**Molecular-flow etch rate and critical oxygen pressure of silicon**

**1. The two results and their conventions**

A Si(111) wafer at absolute temperature T faces oxygen at partial pressure p. The walls and the gas have the same temperature T. Molecules cross the vessel without colliding, and SiO that leaves the wafer is captured by the walls. Below the oxidation threshold the surface is free of oxide and reacts by

2 Si(s) + O₂(g) → 2 SiO(g).

Where silicon and its oxide are both present, SiO forms by

Si(s) + SiO₂(s) ⇌ 2 SiO(g),

and p_eq(T) denotes the SiO pressure at which this second reaction is in equilibrium. The symbols are:

- s is the fraction of incident O₂ molecules whose two atoms are both taken up.
- a_e is the fraction of incident SiO molecules that the surface would take up at equilibrium. It is also the evaporation coefficient, as shown below.
- N_Si is the number of silicon atoms per volume of crystal.
- R is the speed at which the silicon surface recedes along its normal.
- m_O₂ and m_SiO are molecular masses, and k is the Boltzmann constant.

All rates refer to unit macroscopic area. The results to be derived are

R = 2 s p / [N_Si (2π m_O₂ k T)^(1/2)] for the bare surface,

p_c = (a_e/2s) (m_O₂/m_SiO)^(1/2) p_eq(T) for the threshold,

E_c ≡ −k d ln p_c/d(1/T) = ΔH/2 + ε_a − ε_s.

Here ΔH is the enthalpy of the second reaction per event, that is, per two SiO molecules formed. The last two terms are the slopes ε_a = −k d ln a_e/d(1/T) and ε_s = −k d ln s/d(1/T).

The numerical example is a model Si(111) surface at 750 °C, or 1023.15 K, in 10⁻⁷ Torr of O₂. The masses are 32.00 amu for O₂ and 44.08 amu for SiO. The assumed parameters are N_Si = 5 × 10²² cm⁻³, s = 0.1 and a_e = 0.1 at this temperature, with slopes ε_s = 0.1 eV and ε_a = 0.3 eV. The second reaction has an assumed enthalpy ΔH = 7.2 eV and an assumed entropy ΔS = 3.5 meV/K per event, both independent of temperature, at the standard pressure p° = 100 kPa. All results below that use these parameters belong to the model.

**2. First derivation: molecular velocities and the oxygen inventory**

*Incident flux.* Let n be the number density of a gas of molecular mass m, and let v be the velocity component towards the wafer. The Maxwell distribution of this component is

f(v) = [m/(2πkT)]^(1/2) exp[−mv²/(2kT)].

Molecules with component v > 0 strike unit area at the rate n v f(v) dv. Integration gives

J = n ∫₀^∞ v f(v) dv = n [m/(2πkT)]^(1/2) (kT/m) = n [kT/(2πm)]^(1/2).

With the ideal-gas law n = p/(kT), this becomes

J = p/(2πmkT)^(1/2).

For oxygen in the example, J = 1.94 × 10¹³ cm⁻² s⁻¹.

*Etch rate.* The bare surface takes up sJ molecules of O₂ per area and time, hence 2sJ oxygen atoms. In the steady state the amount of adsorbed oxygen is constant, so 2sJ oxygen atoms also leave. Each leaves in one SiO molecule, which carries one silicon atom. The crystal therefore loses 2sJ silicon atoms per area and time. Each atom accounts for a volume 1/N_Si, so

R = 2sJ/N_Si = 2 s p / [N_Si (2π m_O₂ k T)^(1/2)].

The model surface recedes at 7.77 × 10⁻⁴ nm/s, which removes 2.80 nm in 3600 s.

The (111) orientation allows a count in double layers. The diamond lattice has eight atoms in a cubic cell of edge a, so a = (8/N_Si)^(1/3). It is a face-centred cubic lattice with two atoms per lattice point. A primitive cell has volume a³/4, and its face in the (111) plane has area √3 a²/4. The quotient, a/√3, is the spacing of successive (111) lattice planes, and each spacing holds one double layer. Its removal takes

t_DL = a/(√3 R),

which is 404 s here. In the formula for R itself, orientation enters through s.

*SiO emission from a surface that carries oxide.* Place silicon and oxide in a closed vessel with SiO gas at p_eq. The flux formula, applied to SiO, gives the incident rate p_eq/(2π m_SiO k T)^(1/2). The surface takes up the fraction a_e. Detailed balance requires that emission match this uptake:

E_ox = a_e p_eq/(2π m_SiO k T)^(1/2).

Now remove the gas. The emission is taken to depend on the surface state and on T, and both are kept the same. The surface then emits E_ox into vacuum, and no SiO returns.

*Balance of the oxide.* Let Q be the number of oxygen atoms per area held in oxide. Oxygen uptake adds 2sJ atoms per area and time. Each emitted SiO molecule removes one. While oxide is present,

dQ/dt = 2sJ − E_ox.

The oxide is stationary when the two terms are equal:

2 s p_c/(2π m_O₂ k T)^(1/2) = a_e p_eq/(2π m_SiO k T)^(1/2).

The common factor (2πkT)^(1/2) cancels, and

p_c = (a_e/2s) (m_O₂/m_SiO)^(1/2) p_eq.

Substitution of this value into the balance gives

dQ/dt = 2s (p − p_c)/(2π m_O₂ k T)^(1/2).

For p < p_c the inventory falls until the oxide is gone. For p > p_c it grows. With constant s and a_e, an initial inventory Q₀ at p < p_c vanishes after

t₀ = Q₀ (2π m_O₂ k T)^(1/2)/[2s (p_c − p)].

*Temperature dependence.* Silicon and SiO₂ are pure solids of unit activity, and SiO is an ideal gas. The law of mass action for two SiO molecules reads

(p_eq/p°)² = exp[−ΔG°/(kT)],

where ΔG° is the standard Gibbs energy per event. Therefore

ln(p_eq/p°) = −ΔG°/(2kT).

The Gibbs–Helmholtz relation, d(ΔG°/T)/d(1/T) = ΔH, then yields

−k d ln p_eq/d(1/T) = ΔH/2.

The mass ratio in p_c does not depend on temperature. The logarithm of a_e/s contributes ε_a − ε_s, so

E_c = ΔH/2 + ε_a − ε_s.

If E_c is constant between T and T′, integration gives the Arrhenius form

p_c(T′) = p_c(T) exp[−(E_c/k)(1/T′ − 1/T)].

If ΔH or the slopes vary, E_c is the local slope at the chosen temperature.

*Values for the model.* With ΔG° = ΔH − TΔS, the equilibrium pressure is 9.16 × 10⁻⁷ Torr and the critical pressure is p_c = 3.90 × 10⁻⁷ Torr. The applied pressure of 10⁻⁷ Torr lies below it, so the bare-surface etch rate applies. An assumed oxygen inventory of 10¹⁵ cm⁻² would disappear in 88.7 s. The apparent energy is E_c = 3.80 eV, compared with ΔH/2 = 3.60 eV.

The Arrhenius form also fixes the temperature T* at which the applied pressure becomes critical. Setting p_c(T*) = p gives

1/T* = 1/T + (k/E_c) ln[p_c(T)/p].

The model value is 718.7 °C. Since E_c is positive, p_c rises with temperature: above T* the chosen pressure removes oxide, and below T* it sustains oxide.

The critical pressure is compared with the applied pressure over a range of wafer temperatures, with p held at 10⁻⁷ Torr, E_c at 3.80 eV and the gas at the temperature of the wafer. The two are equal at T*. To the right of this crossing the applied pressure lies below p_c, and to the left it lies above.

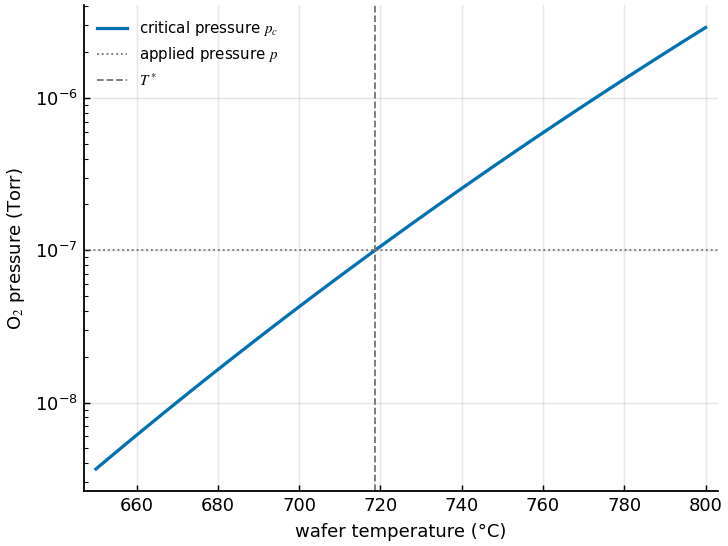

**3. Second derivation: chemical potentials and the driving force for oxide**

*Flux from a count of states.* Let a dilute gas have chemical potential μ. A molecular state of energy ε has mean occupation exp[(μ − ε)/(kT)], with all occupations much smaller than one. Let q be the partition function of the internal motion. One translational state occupies a phase-space volume h³, where h is the Planck constant. The number of molecules crossing unit area of a plane per time in one direction is

Φ(μ) = (q e^(μ/kT)/h³) ∫dP_x ∫dP_y ∫₀^∞ dP_z (P_z/m) exp[−(P_x² + P_y² + P_z²)/(2mkT)].

The two lateral momentum integrals, each over all real values, have the product 2πmkT. The integral over P_z is kT. Thus

Φ(μ) = q e^(μ/kT) (2πmkT)(kT)/h³.

The same count over all momenta gives the density

n = q e^(μ/kT) (2πmkT)^(3/2)/h³.

With p = nkT, division of the two expressions removes μ, q and h:

Φ = p/(2πmkT)^(1/2).

At fixed temperature Φ is proportional to e^(μ/kT). A flux ratio therefore measures a difference in chemical potential:

μ₁ − μ₂ = kT ln(Φ₁/Φ₂).

*The bare surface as a source of SiO.* Oxygen taken up by bare silicon forms an adsorbed layer from which SiO leaves. Assume that this layer is in internal equilibrium, so that its SiO has one chemical potential μ. If gas with this same μ stood above it, the layer would take up a_e Φ_SiO(μ) molecules per area and time and, by detailed balance, emit as many. The layer emits the same number into vacuum when its state is the same.

Let Γ be the number of oxygen atoms per area in the layer. Then

dΓ/dt = 2s Φ_O₂ − a_e Φ_SiO(μ).

In the steady state the right side is zero, which sets μ through

Φ_SiO(μ) = (2s/a_e) Φ_O₂.

*Etch rate.* The crystal loses one silicon atom with every SiO molecule. Conservation of silicon requires

N_Si R = a_e Φ_SiO(μ) = 2s Φ_O₂.

Insertion of Φ_O₂ = p/(2π m_O₂ k T)^(1/2) gives

R = 2 s p / [N_Si (2π m_O₂ k T)^(1/2)].

The evaporation coefficient has cancelled. A smaller a_e raises the chemical potential of the adsorbed layer until the same number of molecules leaves.

*Driving force for oxide.* Two adsorbed SiO units can turn into one unit of silicon and one of SiO₂. Let g_Si and g_ox be the Gibbs energies of the bulk solids per formula unit. The affinity, or the Gibbs energy released per event, is

A = 2μ − g_Si − g_ox.

Oxide can form from the layer if A > 0, and bulk oxide is unstable against the layer if A < 0. When both solids coexist with SiO gas at p_eq, its chemical potential μ_eq obeys

2μ_eq = g_Si + g_ox.

Subtraction and the flux relation give

A = 2(μ − μ_eq) = 2kT ln[Φ_SiO(μ)/Φ_eq],

where Φ_eq = p_eq/(2π m_SiO k T)^(1/2). The steady-state value of Φ_SiO(μ) turns the argument of the logarithm into

(2s/a_e) (m_SiO/m_O₂)^(1/2) p/p_eq.

This argument equals one at

p_c = (a_e/2s) (m_O₂/m_SiO)^(1/2) p_eq,

and the affinity takes the compact form

A = 2kT ln(p/p_c).

Its sign changes at the threshold found from the oxide balance.

*Temperature dependence.* Follow the coexistence of the two solids with SiO gas from T to T + dT. Let σ_g and v_g = kT/p_eq be the entropy and volume per gas molecule, and let σ_Si and σ_ox be the entropies per formula unit of the solids. The effect of gas pressure on the solids is neglected. The condition 2μ_eq = g_Si + g_ox remains satisfied if

2(−σ_g dT + v_g dp_eq) = −(σ_Si + σ_ox) dT.

With ΔS_eq = 2σ_g − σ_Si − σ_ox, the entropy of reaction at p_eq,

dp_eq/dT = ΔS_eq/(2v_g).

At coexistence the reaction Gibbs energy is zero, so ΔS_eq = ΔH/T. The enthalpy of an ideal gas does not depend on pressure, which makes this ΔH equal to the standard value at the same temperature. Substitution of v_g gives

d ln p_eq/dT = ΔH/(2kT²).

Since d(1/T) = −dT/T², this is −k d ln p_eq/d(1/T) = ΔH/2. Adding the slope of a_e/s gives

E_c = ΔH/2 + ε_a − ε_s.

*Values for the model.* The adsorbed layer has the chemical potential of SiO gas at 2.35 × 10⁻⁷ Torr. This is lower than p_eq = 9.16 × 10⁻⁷ Torr. The affinity is A = −0.240 eV per event, and its negative sign means that bulk oxide is unstable on this surface at the applied pressure.

**4. What each route assumes**

*Common premises.* Both routes use ideal gases, one temperature for gas and wafer, collision-free transport and no return of SiO. Both assign all lost silicon to SiO and use detailed balance for its emission. The solids are pure, and the pressure dependence of their Gibbs energies is neglected.

*The first route.* It starts from the Maxwell distribution and follows oxide that already exists. It requires that SiO formed from silicon and oxide can escape, with any obstruction included in a_e. The coefficients s and a_e in its threshold belong to the oxide-bearing surface. The linear clearing law also requires that they stay constant while Q changes. The s in its etch rate belongs to the bare surface.

*The second route.* It starts from Boltzmann occupation of molecular states and examines a surface without oxide. It requires internal equilibrium in the adsorbed layer. Its coefficients belong to the bare surface. It compares that layer with bulk oxide, so the energy of new oxide boundaries is left out. It gives a stability limit and makes no statement about the time needed to form oxide.

*When the thresholds coincide.* Denote the value of a_e/s by r₁ on the oxide-bearing surface and by r₂ on the bare surface. The thresholds p₁ and p₂ from the two routes satisfy

p₁/p₂ = r₁/r₂.

They coincide if r₁ = r₂, which is the premise behind a single p_c. If r₁ < r₂, a pressure between p₁ and p₂ keeps existing oxide from shrinking and also leaves bulk oxide unstable against the adsorbed layer of a bare surface. The initial state then decides which condition persists. If r₁ > r₂, a pressure between the thresholds removes existing oxide, yet gives the bare surface a positive affinity for oxide.

*Gas at another temperature.* Suppose that O₂ arrives at temperature T_g while the wafer stays at T, and let s refer to these incident molecules. The oxygen flux is then p/(2π m_O₂ k T_g)^(1/2), whereas SiO emission still contains T. At fixed p and s, the etch rate is multiplied by (T/T_g)^(1/2). The critical pressure becomes

p_c,g = (a_e/2s) [m_O₂ T_g/(m_SiO T)]^(1/2) p_eq(T).

For T_g = 300 K and unchanged model coefficients, the etch rate rises by a factor of 1.85, and the critical pressure falls to 2.11 × 10⁻⁷ Torr. The applied pressure still lies below it. At fixed T_g, the additional factor T^(−1/2) changes the apparent energy to E_c − kT/2.

*The rate at the threshold.* With one p_c for both surfaces, insertion of p = p_c into the bare-surface etch rate gives

R(p_c) = a_e p_eq/[N_Si (2π m_SiO k T)^(1/2)].

The uptake probability s has cancelled, and so has the temperature of the incident oxygen. In the model this limiting recession speed is 0.00303 nm/s. It is the largest steady speed at which the bare surface is stable against bulk oxide at this wafer temperature, because R increases in proportion to p and the affinity becomes positive above p_c.